# Peak lateral field in a p-channel transistor with a lightly doped drain

## Setting and signs

- Model p-channel transistor: n-type body, p$^-$ drain extension of length $L_p$, then the p$^+$ drain. The p$^+$ drain is taken as an equipotential.
- Potentials are counted from the source as positive magnitudes: $u(y)=-V(y)$. Holes move toward $+y$, and the lateral field $E=du/dy$ is positive toward the drain.
- $u_D=|V_D|$, $u_{sat}=|V_{Dsat}|$, $U=u_D-u_{sat}$.
- $E_{sat}$ is the field at which the hole velocity reaches $v_{sat}$. For $E\ge E_{sat}$ the velocity stays at $v_{sat}$.
- $E$ is uniform over a depth $X$, and no flux crosses the lower face at that depth.

| Quantity | Value | Status |
|---|---|---|
| $u_D$ | 5 V | given |
| $u_{sat}$ | 1 V | assumed |
| oxide thickness $t_{ox}$ | 10 nm | given |
| depth $X$ | 100 nm | assumed |
| extension length $L_p$ | 100 nm | given |
| net acceptor density $N_A$ in the extension | 1.8 × 10¹⁷ cm$^{-3}$ | given |
| drain current per width $I_w$ | 0.5 A/cm | given |
| $E_{sat}$ | 5 × 10⁴ V/cm | assumed |
| $v_{sat}$ | 6 × 10⁶ cm/s | assumed |
| relative permittivity, semiconductor | 12 | assumed |
| relative permittivity, oxide | 4 | assumed |
| gate charge facing the extension, $\sigma_g/q$ | 2 × 10¹¹ cm$^{-2}$ | assumed |

All numerical results below belong to this model. $\varepsilon_s$ and $\varepsilon_{ox}$ denote absolute permittivities.

## Channel side

This part is sound and serves both attempts.

Put $y=0$ where $E=E_{sat}$ and $u=u_{sat}$. Apply Gauss's law to a slice of depth $X$ and thickness $dy$. It holds the hole charge $Q_h$ and the donor charge $qN_DX$ per gate area. The flux leaving toward the gate is $C_{ox}(g-u)$, where $C_{ox}=\varepsilon_{ox}/t_{ox}$ and $g$ is the magnitude of the effective gate potential:

$$\varepsilon_s X\frac{dE}{dy}=Q_h+qN_DX-C_{ox}(g-u).$$

Two premises close the equation:

- $dE/dy=0$ at $y=0$.
- $Q_h$ is constant for $y>0$, because the current and the velocity are constant there.

Subtract the equation at $y=0$:

$$\frac{dE}{dy}=\frac{u-u_{sat}}{l^2},\qquad l=\sqrt{\frac{\varepsilon_s X t_{ox}}{\varepsilon_{ox}}}.\tag{1}$$

With $E=du/dy$ the solution is

$$u-u_{sat}=lE_{sat}\sinh(y/l),\qquad E=E_{sat}\cosh(y/l).$$

Eliminate $y$. If the field at the channel/p$^-$ junction is $E_J$, the channel takes up the voltage

$$U_{ch}=l\sqrt{E_J^2-E_{sat}^2}.\tag{2}$$

Here $l=$ 54.8 nm and $U=$ 4 V.

## Wrong attempt

**This attempt is wrong. Its answer must not be used.**

**W1.** The channel takes up $l\sqrt{E_m^2-E_{sat}^2}$, by (2).

**W2.** "The extension is lightly doped, so its space charge can be dropped: $dE/dy=0$ for the whole length $L_p$."

**W3.** The extension then takes up $E_mL_p$, and the voltages add to

$$U=l\sqrt{E_m^2-E_{sat}^2}+E_mL_p.\tag{3}$$

**W4.** For $E_m\gg E_{sat}$ the root tends to $E_m$, so

$$E_m\simeq\frac{U}{l+L_p}.\tag{4}$$

Numbers: (4) gives 2.58 × 10⁵ V/cm. Solving (3) without the approximation gives

**Wrong answer: $E_m=$ 2.60 × 10⁵ V/cm.**

## Symptom

**The doping has vanished.** Neither (3) nor (4) contains $N_A$. At fixed $U$, $l$ and $L_p$, any change of the extension doping would leave the peak where it was.

**The charge does not add up.** Current continuity at $v_{sat}$ fixes the hole density in the extension:

$$p=\frac{I_w}{qv_{sat}X}.$$

- Mobile holes: $p=$ 5.20 × 10¹⁶ cm$^{-3}$.
- Gate charge, spread over the depth: $\sigma_g/(qX)=$ 2.00 × 10¹⁶ cm$^{-3}$.
- Acceptors: $N_A=$ 1.8 × 10¹⁷ cm$^{-3}$.
- Unbalanced acceptors: 1.08 × 10¹⁷ cm$^{-3}$.

By Gauss's law this remainder changes the field by 1.63 × 10⁵ V/cm between the two ends of the extension. W2 sets this change to zero. It amounts to 62.6 % of the peak claimed.

**The voltage does not add up.** Keep the claimed peak at the junction and let the field fall at the rate that the charge demands. The drops then sum to 3.19 V, while 4 V has to be taken up.

## Faulty line

The fault is **W2**. Light doping does not make a region neutral. A flat field requires

$$N_A=p+\frac{\sigma_g}{qX}\equiv N_{bal}.\tag{5}$$

Equation (3) is correct under condition (5). In this setting $N_{bal}=$ 7.20 × 10¹⁶ cm$^{-3}$, so the given doping is 2.50 times the balanced one.

## Mended derivation

**Step 1: charge in the extension.** Let $s$ run from the junction, $s=0$, to the p$^+$ edge, $s=L_p$. Acceptors carry $-qN_A$ and holes $+qp$ per volume. The gate is positive relative to the surface of the extension, so a flux $\sigma_g$ per area enters through the top face. Gauss's law for a slice reads

$$\varepsilon_sX\frac{dE}{ds}-\sigma_g=q(p-N_A)X.$$

Take $N_A$ and $\sigma_g$ uniform along $s$. Then

$$\frac{dE}{ds}=-\kappa,\qquad \kappa=\frac{q}{\varepsilon_s}\left(N_A-N_{bal}\right).\tag{6}$$

Surplus acceptors, $\kappa>0$, make the field fall toward the p$^+$ drain.

**Step 2: voltage across the extension.** No sheet charge sits at the junction and the permittivity is the same on both sides, so $E$ is continuous there. Hence $E(s)=E_J-\kappa s$ and

$$U_p=\int_0^{L_p}(E_J-\kappa s)\,ds=E_JL_p-\tfrac12\kappa L_p^2.$$

**Step 3: voltage balance.** Add (2):

$$U+\tfrac12\kappa L_p^2=l\sqrt{E_J^2-E_{sat}^2}+E_JL_p.\tag{7}$$

This is (3) with $U$ replaced by

$$U'=U+\tfrac12\kappa L_p^2.$$

**Step 4: solve.** The right side of (7) rises with $E_J$ from the value $E_{sat}L_p$ at $E_J=E_{sat}$. For $U'\ge E_{sat}L_p$ there is one root. Isolate the square root and square:

$$l^2(E_J^2-E_{sat}^2)=(U'-E_JL_p)^2.$$

The solution that keeps $U'-E_JL_p\ge0$ is

$$E_J=\frac{U'^2+l^2E_{sat}^2}{U'L_p+lS},\qquad S=\sqrt{U'^2+E_{sat}^2(l^2-L_p^2)}.\tag{8}$$

Sign check: $U'-E_JL_p$ has the sign of $U'S-lL_pE_{sat}^2$. From $U'\ge E_{sat}L_p$ follows $S\ge lE_{sat}$, so this difference is not negative.

**Step 5: locate the peak.** In the channel $E$ rises up to the junction. In the extension it is linear. Therefore

$$E_m=\begin{cases}E_J,&\kappa\ge0\quad\text{(peak at the junction)}\\E_J+|\kappa|L_p,&\kappa<0\quad\text{(peak at the p}^+\text{ edge)}\end{cases}\tag{9}$$

**Step 6: short form.** For $\kappa\ge0$ and $E_m\gg E_{sat}$,

$$E_m\simeq\frac{U+\tfrac12\kappa L_p^2}{l+L_p}.\tag{10}$$

The slip thus lowers the short-form peak by $\kappa L_p^2/[2(l+L_p)]$.

**Step 7: check the premise.** The hole density in (5) assumed $v_{sat}$ throughout the extension, so $E\ge E_{sat}$ must hold at both ends. The field at the p$^+$ edge is 1.50 × 10⁵ V/cm, above $E_{sat}=$ 5 × 10⁴ V/cm. The premise holds.

**Mended answer: $E_m=$ 3.12 × 10⁵ V/cm, at the channel/p$^-$ junction.**

## Size of the error

| Quantity | Flat field (wrong here) | Mended |
|---|---|---|
| field at the junction, V/cm | 2.60 × 10⁵ | 3.12 × 10⁵ |
| field at the p$^+$ edge, V/cm | 2.60 × 10⁵ | 1.50 × 10⁵ |
| voltage across the channel part, V | 1.40 | 1.69 |
| voltage across the extension, V | 2.60 | 2.31 |

- The flat-field peak is too low by 5.23 × 10⁴ V/cm, or 16.7 % of the mended peak.
- The short form (10) gives 3.11 × 10⁵ V/cm, which is 0.46 % below the root (8).
- The extension takes up less voltage than the flat profile claims. The channel part has to take up the difference, and by (2) that requires a higher $E_J$.

**Effect on a projected lifetime.** Take a damage rate $r=r_0\exp(-B/E_m)$ with an assumed $B=$ 2 × 10⁶ V/cm and the same $r_0$ in both evaluations. Let the lifetime $\tau$ be proportional to $1/r$. Then

$$\frac{\tau_{flat}}{\tau_{mended}}=\exp\left(\frac{B}{E_{flat}}-\frac{B}{E_{mended}}\right).$$

The slip overstates the lifetime by a factor of 3.62.

## Direction of the error

Keep $U$, $l$, $L_p$ and $E_{sat}$ fixed and vary $\kappa$. Differentiating (7) gives

$$\frac{dE_J}{dU'}=\frac1D,\qquad D=L_p+\frac{lE_J}{\sqrt{E_J^2-E_{sat}^2}}>L_p.$$

- $\kappa>0$: $dE_m/d\kappa=L_p^2/(2D)>0$. More surplus acceptors raise the peak.
- $\kappa<0$: $dE_m/d|\kappa|=L_p-L_p^2/(2D)>L_p/2$. A deficit of acceptors raises the peak too.

The balanced extension has the lowest peak. For uniform residual charge of either sign, the flat-field formula therefore understates $E_m$.

The lateral field $E$ at the two ends of the extension is plotted against $N_A$, with $U=$ 4 V, $L_p=$ 100 nm, $I_w=$ 0.5 A/cm and all other values of the setting held fixed. The higher of the two curves is the peak $E_m$. It is lowest where the curves cross, at $N_A=N_{bal}$, and only there does it equal the flat-field value.

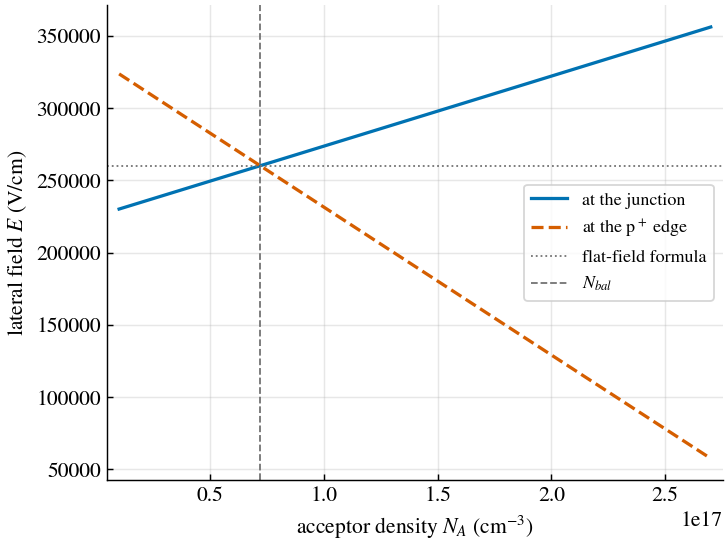

Results from (8) and (9), with current and gate charge held fixed:

| $N_A$, cm$^{-3}$ | $E$ at the junction, V/cm | $E$ at the p$^+$ edge, V/cm | Peak at |
|---|---|---|---|
| 5 × 10¹⁶ | 2.50 × 10⁵ | 2.83 × 10⁵ | p$^+$ edge |
| 7.20 × 10¹⁶ | 2.60 × 10⁵ | 2.60 × 10⁵ | whole extension |
| 1.2 × 10¹⁷ | 2.83 × 10⁵ | 2.11 × 10⁵ | junction |
| 1.8 × 10¹⁷ | 3.12 × 10⁵ | 1.50 × 10⁵ | junction |
| 2.2 × 10¹⁷ | 3.32 × 10⁵ | 1.09 × 10⁵ | junction |

**Upper doping limit.** The field at the p$^+$ edge falls as $\kappa$ grows, since $dE_J/d\kappa<L_p/2$ while $\kappa L_p$ grows at the rate $L_p$. Set $E_J=E_{sat}+\kappa L_p$ in (7):

$$U-E_{sat}L_p=l\sqrt{(\kappa L_p)^2+2E_{sat}\kappa L_p}+\tfrac12\kappa L_p^2.$$

The root corresponds to $N_A=$ 2.77 × 10¹⁷ cm$^{-3}$. Above this doping the hole velocity drops below $v_{sat}$ inside the extension, and the premise behind (6) is lost.

## Two problems

**1. Value of extra length.** How fast does the peak fall when $L_p$ grows at fixed $\kappa>0$?

Differentiate (7) with respect to $L_p$:

$$\frac{dE_m}{dL_p}=-\frac{E_m-\kappa L_p}{D}.$$

The numerator is the field at the p$^+$ edge, because new length is added there. The fall is 962 V/cm per nm. The flat-field formula promises 1670 V/cm per nm.

**2. Can length rescue the promised peak?** Keep the doping at 1.8 × 10¹⁷ cm$^{-3}$. Is there an $L_p$ that keeps $E\ge E_{sat}$ throughout the extension and brings $E_m$ down to the wrong answer $E_w=$ 2.60 × 10⁵ V/cm?

With $E_J=E_w$ the channel takes up 1.40 V. The extension must take up the remaining 2.60 V. While $E\ge E_{sat}$ holds throughout an extension of length $L$, its drop is

$$E_wL-\tfrac12\kappa L^2=\frac{E_w^2}{2\kappa}-\frac{(E_w-\kappa L)^2}{2\kappa}<\frac{E_w^2}{2\kappa}.$$

This bound is 2.08 V, less than required. No extension length that keeps $E\ge E_{sat}$ throughout the extension reaches the promised peak at this doping.